# Linear strain shift of the diffusion barrier

**Student:** You claim that a small equibiaxial strain $e$ changes the hopping barrier of an adatom by

$$\Delta E=A_c\,e\,\mathrm{Tr}\,(s^{\rm sad}-s^{\rm min}),$$

where $A_c$ is the cell area and the two $s$ are surface stresses at zero strain, with the adatom at the saddle point and at the minimum. But strain moves every atom, and it moves the saddle point too. How can the unstrained surface fix the shift?

## Premises and definitions

**Lecturer:** It follows from four premises.

1. The system is a slab, periodic in the surface plane, with one adatom per cell. The unstrained cell has area $A_c$. The nuclei are classical and move on one potential energy surface, $E$ per cell.
2. A homogeneous in-plane strain, the symmetric $2\times2$ tensor $\varepsilon$, takes each cell vector $\mathbf L$ to $(1+\varepsilon)\mathbf L$. The cell contains the same atoms at every strain. Equibiaxial strain means $\varepsilon_{ij}=e\,\delta_{ij}$, with $e>0$ for stretching.
3. $E(q,\varepsilon)$ is three times continuously differentiable. The vector $q$ lists the fractional in-plane coordinates and the heights of the atoms that are free to move. At least one atom is held at fixed fractional coordinates and height, which removes rigid translations.
4. At zero strain the hop starts from a minimum $q^{\rm min}$ and passes over a saddle $q^{\rm sad}$. The Hessian $H_{\mu\nu}=\partial^2E/\partial q_\mu\partial q_\nu$ has no zero eigenvalue at either point. Its eigenvalues are all positive at the minimum, and one is negative at the saddle.

**Student:** Why fractional coordinates?

**Lecturer:** They separate two operations. Changing $\varepsilon$ at fixed $q$ carries all atoms along with the cell and leaves their heights unchanged. Any further motion is a change of $q$, and that is what I call relaxation.

With $\alpha$ standing for "min" or "sad", the surface stress of the cell containing the adatom is

$$s^\alpha_{ij}=\frac1{A_c}\left.\frac{\partial\,(E-E_{\rm ref})}{\partial\varepsilon_{ij}}\right|_{q=q^\alpha,\ \varepsilon=0}.\tag{1}$$

The reference energy $E_{\rm ref}(\varepsilon)$ removes the contribution of the slab's interior and back face, and it is the same function for both positions of the adatom. Positive stress is tensile: the surface lowers its energy by contracting.

## Following the stationary points

**Student:** You have a saddle at zero strain. You have not shown that one exists at finite strain.

**Lecturer:** Write $E(q,e)$ for the energy under equibiaxial strain. A stationary point satisfies

$$\frac{\partial E}{\partial q_\mu}(q,e)=0\quad\text{for every }\mu.\tag{2}$$

The Jacobian of these equations with respect to $q$ is $H$, which is invertible by premise 4. The implicit function theorem then gives, in an interval around $e=0$, a unique smooth branch $q^\alpha(e)$ through each of the two points. The eigenvalues of $H$ vary continuously, so in a small enough interval none changes sign. The minimum remains a minimum and the saddle remains a saddle.

Differentiating (2) along a branch gives its motion:

$$H\,\frac{dq^\alpha}{de}+g=0,\qquad \frac{dq^\alpha}{de}=-H^{-1}g,\qquad g_\mu=\frac{\partial^2E}{\partial q_\mu\,\partial e}.\tag{3}$$

Now define the relaxed energies, the barrier and its shift:

$$W^\alpha(e)=E\big(q^\alpha(e),e\big),\qquad E_b(e)=W^{\rm sad}(e)-W^{\rm min}(e),\qquad \Delta E=E_b(e)-E_b(0).$$

**Student:** Then (3) proves my objection. The atoms relax by an amount of first order in $e$, so the energy should contain a first-order relaxation term.

**Lecturer:** The chain rule produces that term:

$$\frac{dW^\alpha}{de}=\frac{\partial E}{\partial e}+\sum_\mu\frac{\partial E}{\partial q_\mu}\,\frac{dq^\alpha_\mu}{de}.$$

Each displacement is multiplied by $\partial E/\partial q_\mu$, which is minus the force on that coordinate and vanishes by (2). Hence, along the whole branch,

$$\frac{dW^\alpha}{de}=\left.\frac{\partial E}{\partial e}\right|_{q=q^\alpha(e)}.\tag{4}$$

**Student:** I accept that at a minimum. At the saddle one direction is unstable, and sliding along it lowers the energy.

**Lecturer:** It lowers it quadratically in the displacement. Equation (4) used a vanishing gradient and a finite $dq^\alpha/de$. The first comes from (2) and the second from the invertibility of $H$. The signs of the eigenvalues entered neither.

## From the energy derivative to the trace

**Lecturer:** Since $\partial\varepsilon_{ij}/\partial e=\delta_{ij}$, the chain rule gives

$$\frac{\partial E}{\partial e}=\sum_{ij}\frac{\partial E}{\partial\varepsilon_{ij}}\,\delta_{ij}=\frac{\partial E}{\partial\varepsilon_{xx}}+\frac{\partial E}{\partial\varepsilon_{yy}}.$$

Combine this with (1) and (4) at zero strain:

$$\left.\frac{dW^\alpha}{de}\right|_0=A_c\,\mathrm{Tr}\,s^\alpha+\left.\frac{dE_{\rm ref}}{de}\right|_0,\qquad \mathrm{Tr}\,s=s_{xx}+s_{yy}.\tag{5}$$

Subtract the minimum from the saddle. The reference term cancels, and Taylor's theorem gives

$$\boxed{\Delta E=\Lambda e+O(e^2),\qquad \Lambda=A_c\,\mathrm{Tr}\,(s^{\rm sad}-s^{\rm min}).}\tag{6}$$

This holds under premises 1 to 4, in the interval where both branches exist and the hop passes over this saddle. If the trace is larger at the saddle than at the minimum, stretching raises the barrier and compression lowers it. If it is smaller, the signs reverse.

**Student:** The area grows to $A_c(1+e)^2$. Haven't you lost a term, surface energy times added area?

**Lecturer:** It is contained in $s$. Define the excess energy per actual area, $\gamma^\alpha$, by $W^\alpha-E_{\rm ref}=A_c(1+e)^2\gamma^\alpha(e)$. Differentiating at $e=0$ and using (5) gives

$$\mathrm{Tr}\,s^\alpha=2\gamma^\alpha+\frac{d\gamma^\alpha}{de}.$$

This is the trace of the Shuttleworth relation, and $2\gamma^\alpha$ is your term. Adding it to (6) would count it twice.

**Student:** I still distrust the factor $A_c$. I can double the cell at will, and the shift should not double.

**Lecturer:** Suppose the cell is large enough that enlarging it adds the same function of strain to both energies. Then $E_b(e)$ is unchanged, and so is its slope $\Lambda$. By (1) the stress difference falls as $1/A_c$, so the product is independent of the cell.

**Student:** And the direction of the hop? A saddle on a (111) surface has a preferred axis, so its stress need not be isotropic.

**Lecturer:** Saddles related by a rotation $R$ of the surface have stresses $s$ and $RsR^{\mathsf T}$. These have the same trace, so equibiaxial strain shifts their barriers equally.

## Where relaxation enters

**Student:** If relaxation drops out, I can skip it altogether and compute the stresses with the atoms at guessed positions.

**Lecturer:** No. What drops out is the additional relaxation caused by the strain. Equation (4) requires that both configurations be stationary at zero strain. If you evaluate the stress at $q^\alpha+\delta q$, then $\partial E/\partial e$ changes by $g\cdot\delta q$ to first order in $\delta q$. Your energy is then wrong by $e\,g\cdot\delta q$, which is of the same order in $e$ as the shift itself.

**Student:** Then where does the energy of the additional relaxation go?

**Lecturer:** Into the second order. Differentiate (4) once more along the branch and insert (3):

$$\frac{d^2W^\alpha}{de^2}=K+g\cdot\frac{dq^\alpha}{de}=K-g^{\mathsf T}H^{-1}g,\qquad K=\frac{\partial^2E}{\partial e^2}.$$

Therefore $\Delta E=\Lambda e+Ce^2+O(e^3)$, with

$$C=\tfrac12\big[K\big]^{\rm sad}_{\rm min}-\tfrac12\big[g^{\mathsf T}H^{-1}g\big]^{\rm sad}_{\rm min}.\tag{7}$$

Each bracket means the saddle value minus the minimum value, at zero strain. The first part is what you get with $q$ frozen, and the second is the relaxation. For nonzero $\Lambda$ and $C$, the quadratic term is small compared with the linear one when $|e|\ll|\Lambda/C|$.

## Numerical illustration: Ag on a pseudomorphic Ag layer on Pt(111)

**Student:** Try it on a silver adatom on a silver layer that has adopted the spacing of Pt(111). But putting platinum underneath changes the atoms as well as the spacing, and premise 2 forbids that.

**Lecturer:** Equation (6) compares one set of atoms at two strains, so it gives the strain contribution and says nothing about a change of chemistry. I take a model in which the substrate's role is to hold the layer atoms on a flat triangular lattice of spacing $a_0(1+e)$. The natural spacing is assumed to be $a_0$ = 0.3 nm, and the imposed strain is assumed to be $e$ = −0.04.

The adatom moves in three dimensions and does not interact with its periodic images. It binds to each layer atom at distance $r$ through

$$\phi(r)=D\left\{\exp\!\big[-2b\,(r^2/a_0^2-1)\big]-2\exp\!\big[-b\,(r^2/a_0^2-1)\big]\right\},$$

with an assumed depth $D$ = 0.6 eV and an assumed range parameter $b$ = 2. All numbers that follow belong to this model, not to real silver on platinum.

The layer's own energy is the same for both positions of the adatom and cancels from the barrier. What remains is the sum $U$ of the pair energies. Put the adatom at height $z>0$ and at lateral position $(X,Y)$, measured in units of the strained spacing. Its distance from the layer atom with integer indices $(m,n)$ obeys

$$r^2=a_0^2(1+e)^2u+z^2,\qquad u=\left(m+\tfrac n2-X\right)^2+\left(\tfrac{\sqrt3}{2}n-Y\right)^2.$$

The exponentials factorize. With $w=\exp[b(1-z^2/a_0^2)]$ as the height coordinate,

$$U=D\,(w^2S_2-2wS_1),\qquad S_k=\sum_{m,n}\exp\!\big[-kb(1+e)^2u\big].\tag{8}$$

This is a parabola in $w$ with positive curvature $2DS_2$. Its lowest point lies at a height $z>0$ provided $S_1/S_2<\exp(b)$, which holds at both sites of the hop for all strains used here. The relaxed height and energy are then given by

$$w=\frac{S_1}{S_2},\qquad z=a_0\sqrt{1-\frac{\ln w}{b}},\qquad U=-D\,\frac{S_1^2}{S_2}.\tag{9}$$

The hop runs from the hollow at $(X,Y)=(1/2,\sqrt3/6)$ over the bridge at $(1/2,0)$ to the neighbouring hollow. The hollow has a threefold axis and the bridge a twofold axis, so the lateral force vanishes at both for every $e$.

**Student:** Now get the slope without using (9) at any nonzero strain.

**Lecturer:** Differentiate (8) at fixed $w$. At $e=0$ we have $\partial S_k/\partial e=-2kbM_k$, where $M_k=\sum_{m,n}u\exp(-kbu)$. The adatom's contribution to $A_c\,\mathrm{Tr}\,s$ is therefore

$$\frac{\partial U}{\partial e}=4bD\,w\,(M_1-wM_2).\tag{10}$$

Summing over $|m|,|n|\le4$ at zero strain, with $x=a_0X$ and $y=a_0Y$, gives:

| Quantity | Hollow | Bridge |
|---|---|---|
| $S_1$ | 1.8062 | 1.8088 |
| $S_2$ | 0.80581 | 0.83924 |
| $M_1$ | 0.92797 | 0.92095 |
| $M_2$ | 0.28415 | 0.26559 |
| $z$ (nm) | 0.2317 | 0.2355 |
| $U$ (eV) | -2.4293 | -2.3390 |
| $\partial U/\partial e$ (eV) | 3.131 | 3.606 |
| $\partial^2U/\partial x^2$ (N/m) | 13.2 | 24.6 |
| $\partial^2U/\partial y^2$ (N/m) | 13.2 | −8.11 |

The rotation axes and mirror planes make the Hessian diagonal at both sites. The last two rows, together with $2DS_2>0$, show that the hollow is a minimum and that the bridge has one unstable direction. Premise 4 is met.

The unstrained barrier is 90.3 meV, and the slope is $\Lambda$ = 0.474 eV. An assumed cell of 4 × 4 layer atoms has $A_c$ = 1.25 nm², so $\mathrm{Tr}\,(s^{\rm sad}-s^{\rm min})$ = 0.0609 N/m. This is positive, so compression lowers the model's barrier. Had you guessed the bridge height by copying that of the hollow, (10) would have given the wrong slope, 0.372 eV.

**Student:** Compare (6) with the full calculation, once with the heights frozen at their zero-strain values and once with them relaxed.

**Lecturer:** The frozen shift follows from (8) and the relaxed shift from (9):

| $e$ | Linear law (meV) | Frozen heights (meV) | Relaxed heights (meV) |
|---|---|---|---|
| -0.01 | -4.74 | -4.77 | -4.69 |
| -0.02 | -9.48 | -9.59 | -9.27 |
| -0.04 | -18.97 | -19.34 | -18.08 |

Halving the strain divides the gap between the relaxed column and either of the others by about four, as a second-order difference requires.

Does relaxing the heights change the slope of the shift, or only its curvature? The plot shows $\Delta E$ under compression and stretching, at fixed $D$ = 0.6 eV and $b$ = 2: the frozen and relaxed curves are both tangent at $e=0$ to the linear law, with slope $\Lambda$ = 0.474 eV. They differ in curvature, so the frozen curve bends below the line and the relaxed curve above it, opening a gap for either sign of the strain.

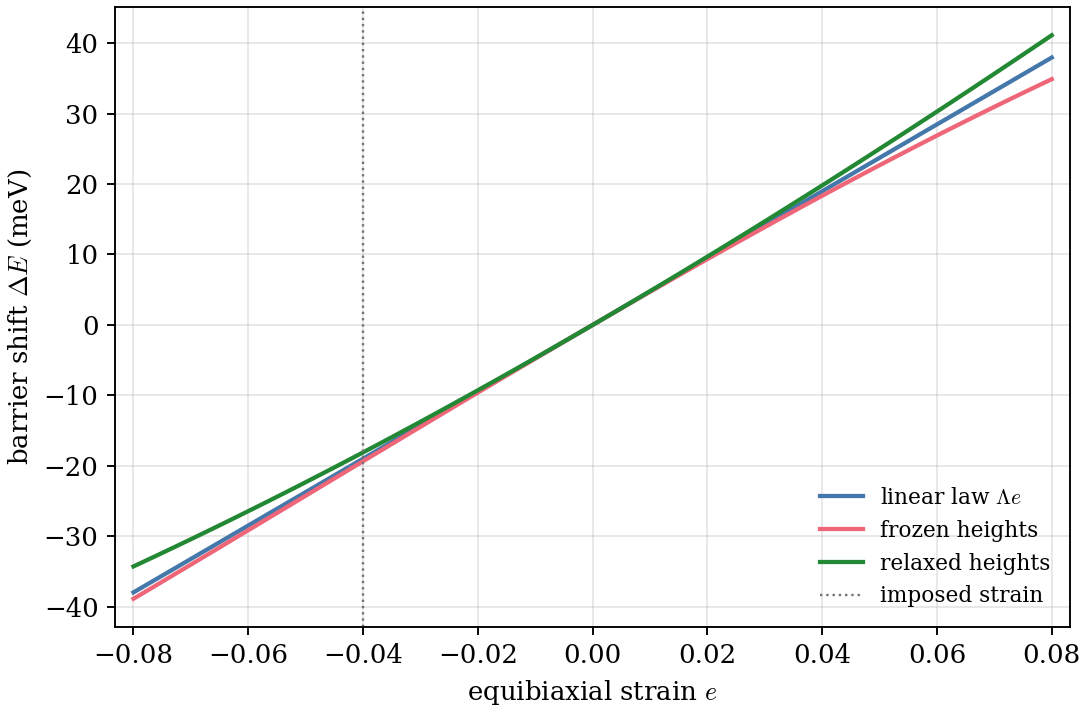

**Student:** Then (7) should give the size of that gap.

**Lecturer:** By symmetry the strain couples to the height and not to the lateral position, so $g$ has a single component. From (8) at $e=0$,

$$g=4bD\,(M_1-2wM_2),\qquad H_{ww}=2DS_2,\qquad K=D\,(w^2S_2''-2wS_1''),$$

where $S_k''=\sum_{m,n}(4k^2b^2u^2-2kbu)\exp(-kbu)$. The frozen part of $C$ is -0.315 eV and the relaxation part is 0.852 eV, for a total of 0.537 eV. At the imposed strain $Ce^2$ = 0.86 meV, while the relaxed shift differs from the linear one by 0.89 meV.

The linear law thus lowers the model's barrier from 90.3 meV to 71.3 meV, against 72.2 meV with full relaxation. Take as a last premise an Arrhenius hop rate $\nu\exp(-E_b/k_BT)$ with a prefactor $\nu$ independent of strain. The strain then multiplies the rate by $\exp(-\Delta E/k_BT)$. At 100 K this factor is 9.0 from the zero-strain stresses and 8.1 from the fully relaxed barrier.